# Inferring the electrothermal parameters of a transition-edge sensor

## Model and readings

A model X-ray microcalorimeter consists of an absorber and a molybdenum–gold bilayer on a silicon nitride membrane. Absorber and bilayer share one temperature $T$ and have the total heat capacity $C$. The membrane carries the power

$$P_{\rm bath}=K\,(T^n-T_b^n)$$

to a silicon frame at the bath temperature $T_b$. The bilayer is biased within its superconducting transition, where its resistance $R(T)$ rises with $T$ and does not depend on the current. The voltage $V$ across it stays constant during a pulse, and the inductance of the circuit is set to zero. The logarithmic slope of the resistance is $\alpha=d\ln R/d\ln T$.

The same resistance $R_0$ is set in three runs. Since $R$ depends on $T$ alone and rises with it, the three operating points share one temperature $T_0$, and with it the same $C$ and $\alpha$.

- **Run 0.** The bath is warmed until the resistance equals $R_0$ in the limit of zero bias power. The bath temperature is then $T_0$. A small heat pulse decays with the time $\tau_0$, extrapolated to zero bias power.
- **Runs 1 and 2.** The bath is held at $T_{b1}$ and $T_{b2}$, and the voltage is raised to $V_1$ and $V_2$ to restore $R_0$. Small pulses decay with $\tau_1$ and $\tau_2$.

The readings below are made for this exercise and rounded as data are. Each uncertainty is one standard deviation, and the errors are independent.

| Reading | Value | Uncertainty |
|---|---|---|
| $T_0$ | 100.0 mK | 0.1 mK |
| $R_0$ | 10.00 mΩ | 0.05 mΩ |
| $V_1$ at $T_{b1}$ = 50.0 mK | 166.9 nV | 0.1 nV |
| $V_2$ at $T_{b2}$ = 85.0 mK | 112.6 nV | 0.1 nV |
| $\tau_0$ | 10.0 ms | 0.1 ms |
| $\tau_1$ | 0.457 ms | 0.004 ms |
| $\tau_2$ | 0.957 ms | 0.006 ms |

The two cold bath temperatures and the matching of the three resistances are taken as free of error. The uncertainty of $R_0$ is a scale error common to all resistance readings, so it does not shift $T_0$.

**Problem.** Find the exponent $n$, the strength of the thermal link, the heat capacity $C$ and the slope $\alpha$, with their uncertainties. Use $\tau_2$ as an independent check.

## Decay time at fixed resistance

The heat balance after a pulse is

$$C\frac{dT}{dt}=\frac{V^2}{R(T)}-K(T^n-T_b^n).$$

At the operating point the Joule power is $P=V^2/R_0=K(T_0^n-T_b^n)$. For a small excursion $\delta=T-T_0$ at constant $V$, the Joule power changes by $-(\alpha P/T_0)\,\delta$ and the bath power by $G\delta$, with

$$G=nKT_0^{\,n-1}.$$

Hence $C\,d\delta/dt=-(G+\alpha P/T_0)\,\delta$. The excursion decays exponentially at the rate

$$\frac1\tau=\frac GC+\frac{\alpha P}{C\,T_0}. \tag{1}$$

Inserting $P/(GT_0)=[1-(T_b/T_0)^n]/n$ gives

$$\tau=\frac{C/G}{1+\dfrac{\alpha}{n}\left[1-\left(\dfrac{T_b}{T_0}\right)^n\right]}. \tag{2}$$

For $\alpha>0$ and $T_b<T_0$ the Joule power drops as the sensor warms, and $\tau$ is shorter than $C/G$. In run 0, $P\to0$ and therefore $\tau_0=C/G$.

## Inference

**Exponent.** Let $x_i=T_{bi}/T_0$ for $i=1,2$. The ratio of the two Joule powers contains neither $K$ nor $R_0$:

$$\left(\frac{V_1}{V_2}\right)^2=\frac{1-x_1^n}{1-x_2^n}. \tag{3}$$

To show that this equation has one positive root, define

$$L_i=-\ln x_i,\qquad q_i=\frac{x_i^n}{1-x_i^n},\qquad g(u)=\frac{u}{e^u-1}.$$

The logarithm of the right side of (3) has the derivative

$$q_1L_1-q_2L_2=\frac{g(nL_1)-g(nL_2)}{n}$$

with respect to $n$. The sign of $g'(u)$ is that of $e^u-1-ue^u$. This expression vanishes at $u=0$ and has the derivative $-ue^u$, so it is negative for $u>0$, and $g$ decreases. Because $L_1>L_2$, the right side of (3) falls steadily with $n$, from $L_1/L_2$ at $n\to0$ to 1 at $n\to\infty$. The measured ratio, 2.20, lies between 1 and $L_1/L_2$ = 4.27. The root is

$$n=3.20.$$

**Thermal link.** The unit of $K$ changes with $n$, so the link is described by the power $B=KT_0^n$. Run 1 gives

$$B=\frac{V_1^2/R_0}{1-x_1^n},\qquad G=\frac{nB}{T_0}.$$

The values are $B$ = 3.13 pW and $G$ = 100 pW/K.

**Heat capacity.** From $\tau_0=C/G$,

$$C=G\tau_0,$$

which is 1.00 pJ/K.

**Slope of the transition.** Solving (2) for $\alpha$ in run 1 gives

$$\alpha=\frac{n}{1-x_1^n}\left(\frac{\tau_0}{\tau_1}-1\right), \tag{4}$$

which is 75.0. The feedback shortens the decay in run 1 by the factor $\tau_0/\tau_1$ = 21.9.

## How the errors carry through

Denote the relative errors of the readings by

$$v_i=\frac{dV_i}{V_i},\quad t=\frac{dT_0}{T_0},\quad \rho=\frac{dR_0}{R_0},\quad \theta_i=\frac{d\tau_i}{\tau_i}.$$

At fixed bath temperatures $dx_i/x_i=-t$, and therefore

$$d\ln(1-x_i^n)=q_i\,(L_i\,dn+n\,t).$$

The differential of the logarithm of (3) is then

$$2(v_1-v_2)=(q_1L_1-q_2L_2)\,dn+n(q_1-q_2)\,t.$$

With the abbreviations

$$D=q_2L_2-q_1L_1>0,\qquad b=\frac{n(q_2-q_1)}{D},$$

it follows that

$$dn=-\frac{2}{D}(v_1-v_2)-b\,t. \tag{5}$$

The expressions for $B$, $C$ and $\alpha$ give

$$d\ln B=2v_1-\rho-q_1L_1\,dn-nq_1t,$$

$$d\ln C=2v_1-\rho+\theta_0+a\,dn-(1+nq_1)\,t,$$

$$d\ln\alpha=a\,dn-nq_1t+k(\theta_0-\theta_1),$$

where

$$a=\frac1n-q_1L_1,\qquad k=\frac{1}{1-\tau_1/\tau_0}.$$

The error $dn$ is not independent of $v_1$, $v_2$ and $t$. Equation (5) must be inserted before squares are added. The resulting coefficients are:

| | $v_1$ | $v_2$ | $t$ | $\rho$ | $\theta_0$ | $\theta_1$ |
|---|---|---|---|---|---|---|
| $dn$ | −13.0 | 13.0 | −28.0 | 0 | 0 | 0 |
| $d\ln B$ | 3.10 | −1.10 | 1.98 | −1 | 0 | 0 |
| $d\ln C$ | −0.967 | 2.97 | −7.77 | −1 | 1 | 0 |
| $d\ln\alpha$ | −2.97 | 2.97 | −6.77 | 0 | 1.05 | −1.05 |

For independent readings, the variance of each result is the sum of the squares of coefficient times relative uncertainty along its row. This gives:

| Parameter | Value | Uncertainty |
|---|---|---|
| $n$ | 3.20 | 0.0313 |
| $B$ (pW) | 3.13 | 0.0180 |
| $C$ (pJ/K) | 1.00 | 0.0139 |
| $\alpha$ | 75.0 | 1.19 |

The rows show where each uncertainty comes from. For $n$, the reading of $T_0$ contributes more than the two voltages together. For $\alpha$, the two decay times contribute more than all other readings together. For $C$, the largest single term is that of $\tau_0$. The scale error of $R_0$ enters $B$ and $C$ but cancels in $n$ and $\alpha$.

The errors of $n$ and $\alpha$ are correlated, because both contain $v_1$, $v_2$ and $t$. With $\sigma$ denoting the standard deviation of the error named in its index, the covariance is

$$\operatorname{cov}(n,\ln\alpha)=\frac{4a}{D^2}\left(\sigma_{v_1}^2+\sigma_{v_2}^2\right)+b\,(nq_1+ab)\,\sigma_t^2,$$

and the correlation coefficient is 0.47.

The linear treatment can be tested on the largest contribution to the error of $n$. Solving (3) again with $T_0$ raised by its full uncertainty changes $n$ by −0.0278, while (5) gives −0.0280. The two shifts differ by less than 1/20 of their size.

## Check with the unused decay time

Equation (1) makes the decay rate a linear function of the Joule power at fixed $R_0$. Runs 0 and 1 fix this line and predict the rate in run 2:

$$\lambda_2=\frac1{\tau_0}+w\left(\frac1{\tau_1}-\frac1{\tau_0}\right),\qquad w=\left(\frac{V_2}{V_1}\right)^2.$$

None of the four inferred parameters appears here. The predicted rate is 1050 s⁻¹, and the reading gives $1/\tau_2$ = 1045 s⁻¹. The variance of the difference $1/\tau_2-\lambda_2$ is

$$\frac{\sigma_{\theta_2}^2}{\tau_2^2}+\frac{w^2\sigma_{\theta_1}^2}{\tau_1^2}+\frac{(1-w)^2\sigma_{\theta_0}^2}{\tau_0^2}+4w^2\left(\frac1{\tau_1}-\frac1{\tau_0}\right)^2\left(\sigma_{v_1}^2+\sigma_{v_2}^2\right).$$

The difference is −5.5 s⁻¹ with a standard deviation of 11 s⁻¹. Its magnitude is below one standard deviation, so the third decay time agrees with the model within the stated errors.

## Decay time in the cold-bath limit

At fixed $R_0$, equation (2) gives a shorter decay for a colder bath. Its limit for $T_b\to0$ is

$$\tau_\infty=\frac{\tau_0}{1+\alpha/n},\qquad
\frac1{\tau_\infty}=\frac1{\tau_0}+\frac{1}{1-x_1^n}\left(\frac1{\tau_1}-\frac1{\tau_0}\right).$$

The second form follows from (4) and yields the error

$$d\ln\tau_\infty=\frac{\tau_\infty}{\tau_1(1-x_1^n)}\,\theta_1-\frac{\tau_\infty}{\tau_0}\,q_1\theta_0+\left(1-\frac{\tau_\infty}{\tau_0}\right)q_1(L_1\,dn+n\,t).$$

With (5) inserted for $dn$, the readings give $\tau_\infty$ = 0.409 ms with an uncertainty of 0.0037 ms. The coefficient of $\theta_0$ is −0.0050, against 1.00 for $\theta_1$. The reading $\tau_0$, which contributes the largest single term to the uncertainty of $C$, thus has little weight in the predicted cold-bath decay time.

The bath temperature $T_b$ is varied from 0 to $T_0$ in the plot of the decay time (2), with $T_0$ = 100.0 mK, $\tau_0$ = 10.0 ms, $n$ = 3.20 and $\alpha$ = 75.0 held fixed. The curve is nearly flat at $\tau_\infty$ for a cold bath and rises steeply to $\tau_0$ as $T_b$ approaches $T_0$. The reading of run 2, which was not used to find the parameters, lies close to the curve.

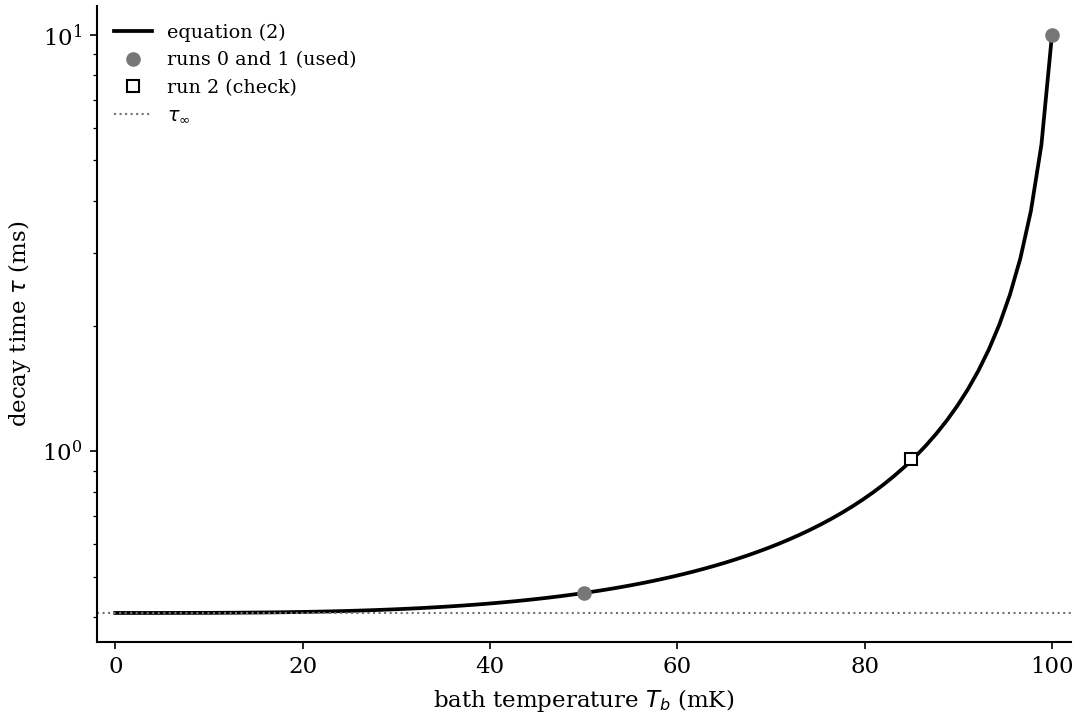

